# Pressure floor for filling a deep trench in spatial ALD

I want the shortest precursor exposure that saturates the walls of a trench when total pressure $P$ is raised at fixed precursor mole fraction $y$. One adsorption cell, fed through two resistances in series, is enough to give the answer.

## Premises

The trench has depth $H$, width $b$ and two reactive side walls; its bottom is inert. All amounts are per unit length along the trench. Each wall takes up $N_s$ precursor molecules per unit area, irreversibly and at once on arrival, and then stays inert. The width $b$ stays fixed during the exposure. The gas is isothermal, at uniform pressure, dilute in precursor, and its carrier is at rest. By-products do not affect transport. The mouth is held at

$$n_0=\frac{yP}{kT}.$$

A precursor molecule of mass $m$ loses momentum to the walls at rate $\nu_w$ and to the carrier at rate $\beta P$, with $\nu_w$ and $\beta$ independent of $P$. For drift velocity $u$, the force balance is

$$-kT\,\frac{dn}{dx}=m\,n\,u\,(\nu_w+\beta P).$$

The flux is $J=nu=-D\,dn/dx$, so

$$\frac1D=\frac{1}{D_K}+\frac{P}{B},\qquad D_K=\frac{kT}{m\nu_w},\qquad B=PD_m=\frac{kT}{m\beta}.$$

Here $D_K$ is the Knudsen diffusivity and $D_m$ the molecular one. At fixed temperature, $B$ does not depend on pressure.

## One cell

I lump all $2N_sH$ wall sites into one cell at their mean depth, $H/2$. While the cell is unsaturated, the gas density there is zero. The gas between mouth and cell acts as a resistance without storage:

$$R=\frac{H/2}{bD}=\frac{H}{2b}\left(\frac1{D_K}+\frac PB\right).$$

Molecules arrive at the constant rate $n_0/R$. The filling time is therefore

$$t=\frac{2N_sH\,R}{n_0}
=\frac{N_sH^2kT}{by}\left[\frac{1}{PD_K}+\frac1B\right].$$

The floor is visible in the circuit. Raising $P$ raises the driving density $n_0$ in proportion, but it raises the molecular part of $R$ in the same proportion. That part of the time is therefore independent of pressure. The wall part falls as $1/P$. Hence

$$t>t_\infty=\frac{N_sH^2kT}{byB},\qquad
\frac{t}{t_\infty}=1+\frac{P_c}{P},\qquad P_c=\frac{B}{D_K}.$$

The time decreases monotonically with $P$ and approaches $t_\infty$ without reaching it. At $P=P_c$ it is twice the floor.

## Comparison with the moving front

Now I distribute the sites continuously. When the walls are saturated down to depth $z$, the quasi-steady flux is $Dn_0/z$. Site balance gives

$$2N_s\frac{dz}{dt}=\frac{bDn_0}{z}
\quad\Longrightarrow\quad
t=\int_0^H\frac{2N_sz}{bDn_0}\,dz=\frac{N_sH^2}{bDn_0}.$$

This is the one-cell time exactly. The reason is that each site costs a time proportional to its depth, and the mean depth is $H/2$.

Cutting the trench into $N$ equal cells, each lumped at its midpoint and filled in order, changes nothing. Cell $j$ takes the fraction $(2j-1)/N^2$ of the total, and

$$\sum_{j=1}^{N}\frac{2j-1}{N^2}=1.$$

For two cells the fractions are $1/4$ and $3/4$. More cells resolve the front's progress, but the final time is already correct with one.

## Does gas storage break the floor?

The quasi-steady step omits the precursor held in the gas, and the mouth density grows with $P$. I therefore check the bound with the full diffusion equation, $\partial_t n=D\,\partial_x^2n$, for a trench initially free of precursor. The boundary conditions are $n(0,t)=n_0$, $n(z,t)=0$ and $-bD\,\partial_xn|_{z}=2N_s\dot z$.

Multiplying by $x$ and integrating from $0$ to $z$ gives

$$\frac{d}{dt}\int_0^z xn\,dx
=D\left[z\,\partial_xn|_z+n_0\right]
=Dn_0-\frac{2N_s}{b}z\dot z.$$

Integrating over time until $z=H$, I get

$$t_{\rm full}=\frac{N_sH^2}{bDn_0}+\frac{1}{Dn_0}\int_0^H xn\,dx.$$

The maximum principle gives $0\le n\le n_0$, so

$$t\le t_{\rm full}\le t(1+S),\qquad S=\frac{bn_0}{2N_s}=\frac{byP}{2N_skT}.$$

Storage can lengthen the exposure but cannot shorten it. The floor survives as a lower bound, and $S$ limits the relative error of the simple time.

## Numbers for a TiO2 process model

I take a trench of width 1 µm and depth 50 µm at 473 K, with $y=$ 0.01. The starting pressure is 10 mbar, or 1 kPa. For the titanium precursor I assume an uptake $N_s=$ 2 nm⁻², $D_K=$ 1.5 × 10⁻⁴ m²/s and $B=$ 1.2 Pa m²/s. The times below belong to this model.

The crossover pressure is $P_c=$ 8 kPa, and the floor is $t_\infty=$ 2.72 ms.

| $P$ (kPa) | $t$ (ms) | $t/t_\infty$ | $S$ |
|---:|---:|---:|---:|
| 1 | 24.5 | 9 | 3.83 × 10⁻⁴ |
| 10 | 4.90 | 1.80 | 0.00383 |
| 100 | 2.94 | 1.08 | 0.0383 |

At the starting pressure the wall term is the larger one. The first tenfold increase in pressure shortens the exposure by a factor 5; the second gives a factor 1.67.

The full filling time is compared with its wall part alone and with the floor $t_\infty$, as a function of $P$ at fixed $y=$ 0.01 and $T=$ 473 K, with the trench and the other model parameters as above. At low pressure the time runs close to the wall part; at high pressure it levels off towards the floor. The wall part crosses the floor at $P_c=$ 8 kPa, where the full time is twice $t_\infty$.

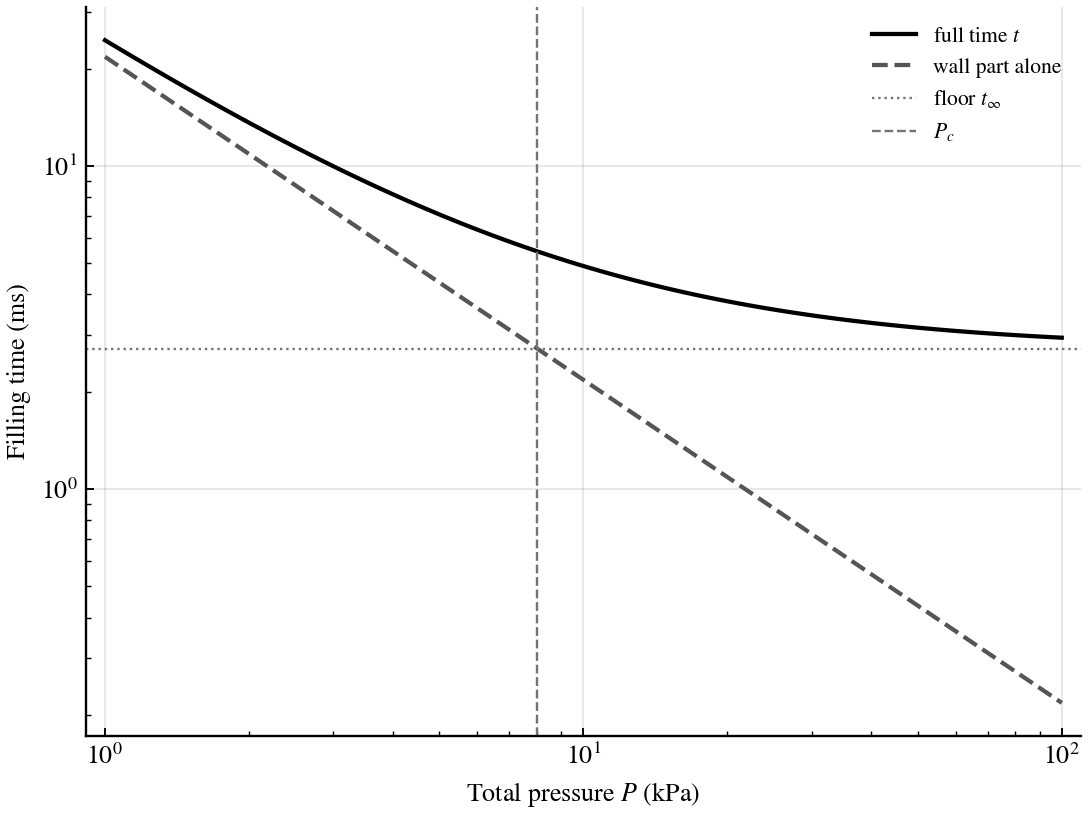

At the highest pressure I also solve the full moving-boundary problem. With $z=2\lambda\sqrt{Dt}$, the profile

$$n=n_0\left[1-\frac{\operatorname{erf}\!\left(x/(2\sqrt{Dt})\right)}{\operatorname{erf}\lambda}\right]$$

satisfies the diffusion equation and both density conditions. The front condition fixes $\lambda$ through

$$\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=S.$$

The filling time is $H^2/(4D\lambda^2)=$ 2.976 ms, against 2.939 ms without storage. It lies inside the bounds above.

## What this means for substrate speed

Let the trench cross a precursor zone of length $w$ at speed $v$, with the mouth density equal to $n_0$ throughout the zone. Saturation requires $w/v\ge t$, so

$$v\le\frac{w}{t}<\frac{w}{t_\infty}=\frac{wbyB}{N_sH^2kT}.$$

For an assumed zone length of 10 mm, the speed limit is 0.408 m/s at the starting pressure. The ceiling that no increase in pressure can lift is 3.68 m/s.

The condition of fixed $y$ matters. If I instead hold the precursor partial pressure $p_A=yP$ fixed and add carrier gas, the same formula becomes

$$t=\frac{N_sH^2kT}{bp_A}\left(\frac1{D_K}+\frac PB\right),$$

which increases with $P$.